In a helium atom with one electron excited to a high, nearly circular orbit, the outer electron moves far from a small He⁺ core. It doesn't see a mere point charge: its field distorts the core, and the distorted core pulls back. In atomic units the leading shift of the level is

$$\Delta E \approx -\tfrac12\,\alpha\,\langle r^{-4}\rangle ,$$

where $\alpha$ is the core's static dipole polarizability and $r$ the outer electron's distance from the nucleus. Anyone who wants such levels accurately needs $\alpha$, and often needs it for a whole series of ions.

For one-electron cores, a single calculation serves the series. A nuclear charge $Z$ shrinks all lengths by $1/Z$ and raises all energies by $Z^2$. Polarizability has the form of a squared length divided by an energy, so $\alpha\propto Z^{-4}$. This holds for a nonrelativistic electron around a fixed nucleus; in heavy ions, relativity spoils it.

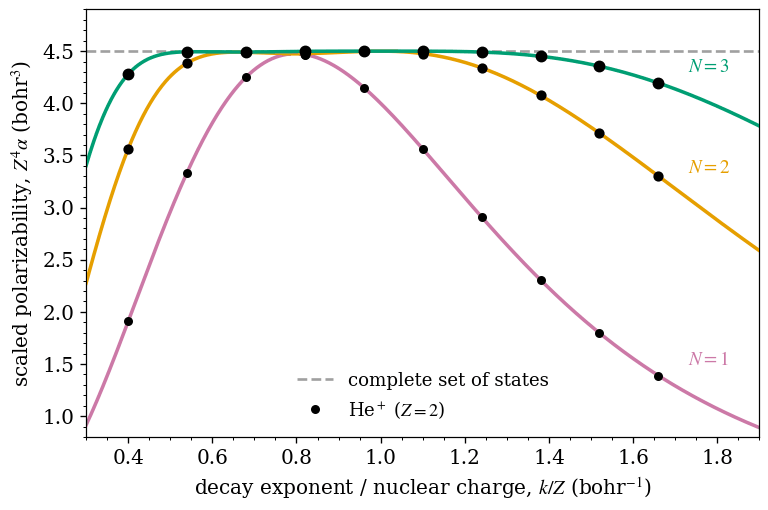

The curves are calculated for hydrogen, the dots for He⁺. In each case the field-induced distortion of the ground state is built from $N$ functions: $r, r^2,\dots,r^N$, each multiplied by $e^{-kr}$ and by the angular shape of a p orbital. The truncated sum can only fall short of the exact response, so higher is better.

Follow the dots down the right-hand side of the pink curve. They stay on it even where the result is less than half of what it should be. The scaling therefore governs the approximation as well as the exact answer: two ions with the same $k/Z$ and the same $N$ make the same fractional error. A convergence test done on hydrogen is already a test for every ion in the series.

**Using it on Li²⁺**

Suppose a program written for hydrogen has $k=1.2$ bohr⁻¹ built in, and someone changes only the nuclear charge, to $Z=3$. No Li²⁺ data are drawn, but none are needed. The place to look is $k/Z=1.2/3=0.4$, where the pink curve stands at about 1.9. With one function the program will return

$$\alpha\approx\frac{1.9}{3^4}\approx0.023\ \text{bohr}^3,$$

whereas the dashed line gives $4.5/81\approx0.056$ bohr³. The core would seem less than half as soft as it is, and the level shift would suffer in the same proportion.

There are two repairs. One is to keep the exponent and add functions: go straight up at 0.4 to the teal curve and see how much of the gap three functions close. The other is to keep one function and move along the pink curve to its summit. Read the position of the summit and multiply by 3 to get the best single exponent for Li²⁺.

That summit lies to the left of $k/Z=1$, although the undisturbed ground state decays as $e^{-Zr}$. The reason is the shape of the true distortion. Its radial part is proportional to $(r+Zr^2/2)\,e^{-Zr}$, and the $r^2$ term carries weight outwards. A lone function $r\,e^{-kr}$ can reach out there only by decaying more slowly. Once $r^2$ is in the basis, this compromise is unnecessary: at $k/Z=1$ two functions contain the distortion exactly, and the orange curve touches the dashed line.

**Back to the outer electron**

Replace helium by Li⁺, again with one electron far out in an orbit with the same quantum numbers. The core is now Li²⁺, stiffer than He⁺ by a factor $(3/2)^4\approx5.1$. One might expect the level shift to shrink accordingly, but the outer electron now sees a net charge of 2 instead of 1. Its orbit is half as large, and $\langle r^{-4}\rangle$ grows by $2^4=16$. The shift therefore *increases*, by a factor $16/5.1\approx3.2$.

For a core of nuclear charge $Z$, the two scalings combine to

$$\Delta E\propto\left(\frac{Z-1}{Z}\right)^4 .$$

Try Be²⁺, whose core is Be³⁺ with $Z=4$. The formula gives the shift relative to helium, and the pink summit gives the exponent with which to compute the core's response using a single function.